> **The annotated statement.** A film of thickness $H$ releases a volatile product at the uniform rate $g$ (molecules per volume and time) from $t=0$ on. The base is sealed and the top faces a vacuum sink. The outgassing flux $J$ starts as $2g\sqrt{Dt/\pi}$ and tends to $gH$, with slowest relaxation time $\tau=4H^2/(\pi^2D)$.

The volatile product here is sulfur dioxide, and the film is a model poly(olefin sulfone) resist under a continuous electron beam.

## Comments on the set-up

**At "film".** Let $z$ run from the base, $z=0$, to the free surface, $z=H$. With a constant diffusion coefficient $D$, the SO₂ concentration $c(z,t)$ obeys

$$\partial_t c=D\,\partial_z^2c+g,\qquad \partial_zc(0,t)=0,\qquad c(H,t)=0,\qquad c(z,0)=0 .$$

The second condition is the sealed base, the third the vacuum sink, the fourth a film free of SO₂ when the beam comes on.

**At "flux".** $J(t)=-D\,\partial_zc(H,t)$ counts molecules leaving per area and time, positive outward.

**At "The" in "The outgassing flux".** The difference $w$ of two solutions has no source and starts at zero. Multiplying its equation by $w$ and integrating by parts gives $\frac{d}{dt}\int_0^H w^2dz=-2D\int_0^H(\partial_zw)^2dz\le0$, so $w=0$. Two routes that solve this problem must therefore agree.

## Route A: relaxation modes

**A1. Remove the source first.** The steady profile with the required boundary values is

$$c_s(z)=\frac{g\,(H^2-z^2)}{2D},\qquad -D\,c_s'(H)=gH .$$

The shortfall $u=c_s-c$ then obeys $\partial_tu=D\,\partial_z^2u$ with the same boundary conditions and the starting value $u(z,0)=c_s(z)$.

**A2. Where the odd integers come from.** A product $\cos(kz)\,e^{-Dk^2t}$ has zero slope at the base. It vanishes at the surface if $\cos kH=0$, so

$$k_n=\frac{(2n+1)\pi}{2H},\qquad n=0,1,2,\dots$$

These cosines are orthogonal on $[0,H]$ with squared norm $H/2$, and by the Sturm–Liouville theorem they are complete.

**A3. The coefficients.** Integrate by parts twice, with $\cos k_nH=0$ and $\sin k_nH=(-1)^n$:

$$\int_0^H(H^2-z^2)\cos k_nz\,dz=\frac{2}{k_n}\int_0^Hz\sin k_nz\,dz=\frac{2(-1)^n}{k_n^3}.$$

Multiplication by $(2/H)\,(g/2D)$ gives

$$u(z,t)=\sum_{n\ge0}\frac{2g(-1)^n}{DHk_n^3}\cos(k_nz)\,e^{-Dk_n^2t}.$$

**A4. The flux.** Since $c=c_s-u$, we have $J=gH+D\,\partial_zu(H,t)$. The differentiated series is dominated by a multiple of $\sum k_n^{-2}$, which converges, so termwise differentiation is allowed down to $t=0$. The two signs $(-1)^n$ cancel:

$$J(t)=gH\left[1-\frac{8}{\pi^2}\sum_{n\ge0}\frac{e^{-(2n+1)^2t/\tau}}{(2n+1)^2}\right],\qquad \tau=\frac{1}{Dk_0^2}=\frac{4H^2}{\pi^2D}.$$

As $t\to\infty$ the sum vanishes and $J\to gH$. The $n=0$ term has a nonzero coefficient and the smallest decay rate, so $\tau$ is the slowest relaxation time of the flux.

**A5. Why the early law is hidden in this series.** At $t=0$ the identity $\sum(2n+1)^{-2}=\pi^2/8$ gives $J(0)=0$. Expanding each exponential to first order in $t$ fails, because the coefficient of $t$ becomes a sum of infinitely many equal terms. Differentiate at $t>0$ instead:

$$\frac{dJ}{dt}=\frac{2gD}{H}\,S(a),\qquad S(a)=\sum_{n\ge0}e^{-a(2n+1)^2},\qquad a=\frac{t}{\tau}.$$

**A6. Sum against integral.** Let $f(x)=e^{-ax^2}$, which decreases for $x>0$. Comparison on intervals of length 2 gives

$$\int_1^\infty f\,dx\;\le\;2S(a)\;\le\;2f(1)+\int_1^\infty f\,dx .$$

Because $f(1)\le\int_0^1f\,dx\le1$, it follows that $2S(a)$ differs from $\int_0^\infty f\,dx=\tfrac12\sqrt{\pi/a}$ by at most 1. Hence $S(a)=\tfrac14\sqrt{\pi/a}+\rho$ with $|\rho|\le\tfrac12$. Inserting $\sqrt{\pi/a}=2H/\sqrt{\pi Dt}$,

$$\frac{dJ}{dt}=g\sqrt{\frac{D}{\pi t}}+r(t),\qquad |r|\le\frac{gD}{H}.$$

Integration from $J(0)=0$ yields

$$\left|\,J(t)-2g\sqrt{\frac{Dt}{\pi}}\,\right|\le\frac{gDt}{H}.$$

The bound divided by the early law is $\sqrt{\pi Dt}/(2H)$, which tends to zero with $t$. This proves the early law.

## Route B: Laplace transform

**B1. The transformed profile.** Write $\bar c(z,s)=\int_0^\infty e^{-st}c\,dt$. The maximum principle gives $0\le c\le gt$, so the integral converges for $\operatorname{Re}s>0$. The film starts empty, hence $s\bar c=D\bar c''+g/s$. With $q=\sqrt{s/D}$ and $\operatorname{Re}q>0$, the solution that meets both boundary conditions is

$$\bar c=\frac{g}{s^2}\left[1-\frac{\cosh qz}{\cosh qH}\right],\qquad \bar J=-D\,\bar c'(H)=\frac{g\sqrt D}{s^{3/2}}\tanh(qH).$$

**B2. Early times: expand the hyperbolic tangent.** For $\operatorname{Re}q>0$,

$$\tanh(qH)=1+2\sum_{m\ge1}(-1)^me^{-2mqH}.$$

On an inversion line $\operatorname{Re}s=\gamma>0$ one has $\operatorname{Re}q\ge\sqrt{\gamma/D}$. The series is then dominated by a convergent geometric series, and $|s|^{-3/2}$ is integrable along the line, so inversion term by term is allowed. The leading term uses $\Gamma(3/2)=\sqrt\pi/2$:

$$\frac{g\sqrt D}{s^{3/2}}\;\longrightarrow\;\frac{g\sqrt{Dt}}{\Gamma(3/2)}=2g\sqrt{\frac{Dt}{\pi}} .$$

**B3. What the sealed base adds.** For $k>0$ the transform pair

$$\frac{e^{-k\sqrt s}}{s^{3/2}}\;\longrightarrow\;2\sqrt{\frac t\pi}\,e^{-k^2/4t}-k\,\operatorname{erfc}\frac{k}{2\sqrt t}$$

with $k=2mH/\sqrt D$ gives

$$J=2g\sqrt{Dt}\left[\frac1{\sqrt\pi}+2\sum_{m\ge1}(-1)^m\,\Phi\!\left(\frac{mH}{\sqrt{Dt}}\right)\right],\qquad \Phi(x)=\frac{e^{-x^2}}{\sqrt\pi}-x\operatorname{erfc}x .$$

Since $\Phi(x)=\int_x^\infty\operatorname{erfc}y\,dy$ is positive and decreasing, the sum alternates with shrinking terms. Together with $\Phi(x)\le e^{-x^2}/\sqrt\pi$ this gives

$$0\le2g\sqrt{\frac{Dt}\pi}-J\le4g\sqrt{\frac{Dt}\pi}\;e^{-H^2/(Dt)} .$$

The early law is an upper bound on the flux, and its relative excess is at most of order $e^{-H^2/(Dt)}$ as $t\to0$.

**B4. Late times: no branch cut.** Both $s^{-3/2}$ and $\tanh(qH)$ change sign when the sign of $\sqrt s$ is reversed. Their product is single-valued, and its singularities are poles. Near $s=0$, $\tanh(qH)\approx qH$, so $\bar J\approx gH/s$ and the residue of $e^{st}\bar J$ is $gH$.

**B5. The other poles.** They lie where $\cosh qH=0$, that is, at $q=ik_n$ with $k_n=(2n+1)\pi/(2H)$ and $s_n=-Dk_n^2$. From $dq/ds=1/(2Dq)$, the residue of $\tanh(qH)$ is $2Dq/H$. The prefactor of $\bar J$ is $g\sqrt D\,s^{-3/2}=gDq/s^2$, so the residue of $\bar J$ is

$$\frac{gDq}{s_n^2}\,\frac{2Dq}{H}=\frac{2gD}{Hs_n}=-\frac{2g}{Hk_n^2}.$$

**B6. Closing the contour.** Close the inversion line to the left along circles $|s|=m^2\pi^2D/H^2$ with integer $m$, on which $|qH|=m\pi$. They stay at least $\pi/2$ away from the poles of the tangent in the variable $qH$, so $\tanh(qH)$ is bounded there uniformly in $m$. The integrand falls as $|s|^{-3/2}$ while the arc grows as $|s|$, so the arc contributes nothing in the limit. Summing residues,

$$J(t)=gH-\sum_{n\ge0}\frac{2g}{Hk_n^2}\,e^{-Dk_n^2t}.$$

The limit is $gH$. The nonzero pole nearest the origin, $s_0=-\pi^2D/(4H^2)$, sets $\tau=4H^2/(\pi^2D)$.

## Comments on using the result

**At "4".** Reflect the film in its sealed base. The result is a slab of thickness $L=2H$ with a sink on each face and, by symmetry, no flux through its midplane. In terms of $L$ the time is $\tau=L^2/(\pi^2D)$; the factor 4 records that the film is half of that slab.

**At "tends to".** The weights $8/[\pi^2(2n+1)^2]$ add up to 1, and no mode decays more slowly than the first. Therefore, for $t>0$,

$$\frac{8}{\pi^2}e^{-t/\tau}<1-\frac{J}{gH}<e^{-t/\tau}.$$

A waiting time $\tau\ln(1/\delta)$ brings the flux within a fraction $\delta$ of its limit.

**At "relaxation".** The SO₂ held in the film at steady state is $\int_0^Hc_s\,dz=gH^3/(3D)$ per area. By conservation this equals $\int_0^\infty(gH-J)\,dt$, the flux withheld during the relaxation.

**Numbers for a model film.** Take $H=$ 400 nm, an assumed $D=$ 10⁻¹⁰ cm²/s and an assumed $g=$ 10¹⁸ cm⁻³ s⁻¹. Then:

- The limiting flux is $gH=$ 4.00 × 10¹³ cm⁻² s⁻¹.
- The slowest relaxation time is $\tau=$ 6.48 s.
- The steady SO₂ content is 2.13 × 10¹⁴ cm⁻².
- For $\delta=$ 5 percent, the waiting time is 19.4 s.

The table gives $J/(gH)$ from the early law, from the full series, and from the series cut after $n=0$.

| $t$ (s) | Early law | Full series | First mode |
|---|---|---|---|
| 0.1 | 0.0892 | 0.0892 | 0.202 |
| 1 | 0.282 | 0.282 | 0.305 |
| 5 | 0.631 | 0.625 | 0.625 |
| 20 | 1.26 | 0.963 | 0.963 |

The early law reaches $gH$ at $t=\pi H^2/(4D)=$ 12.6 s. The last row lies beyond that time, so its early-law entry exceeds 1.

The plot below shows $J/(gH)$ against time from the same three expressions, with $H=$ 400 nm and $D=$ 10⁻¹⁰ cm²/s held fixed. The full series starts along the early law and ends along the first mode; near $t=$ 5 s all three curves nearly coincide. Later the early law climbs past the limit, while the other two curves level off towards it.

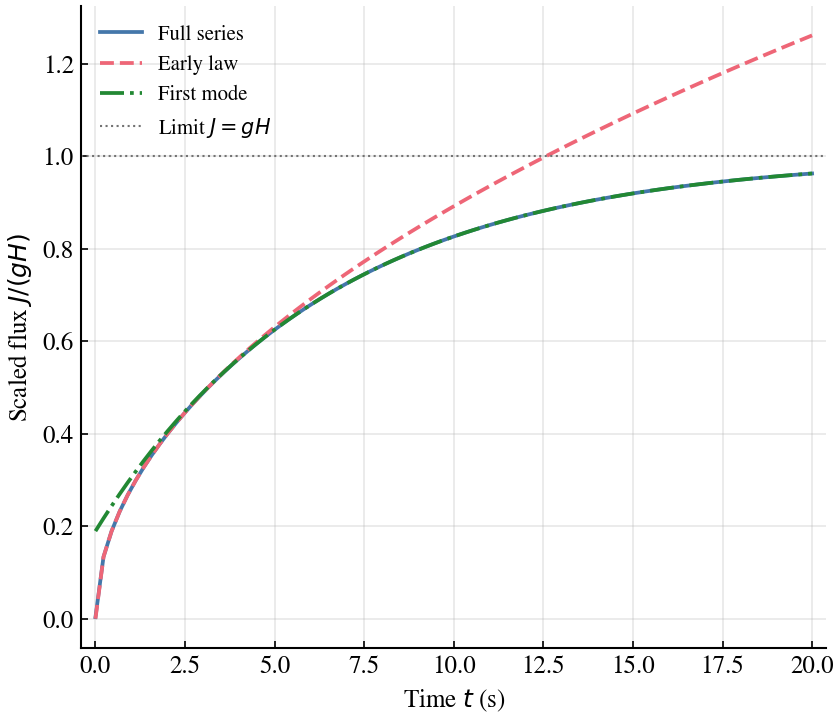

## What each route assumes

**Both routes.** Transport is one-dimensional and Fickian. $D$, $H$ and $g$ are constant, and $g$ is uniform in depth. SO₂ is neither trapped nor consumed, the film starts empty, the base passes no flux, and the surface concentration is zero.

**Route A.** It needs a steady profile to subtract, which the constant source and the open surface provide. It also needs the completeness of the cosine modes. The early law then rests on the comparison of a decreasing function's sum with its integral.

**Route B.** It needs the Laplace transform in time and its inversion theorem, but neither a steady profile nor complete modes. The early law rests on termwise inversion along a line with $\operatorname{Re}s>0$. The late law rests on the single-valuedness of $\bar J$ and on the vanishing arc.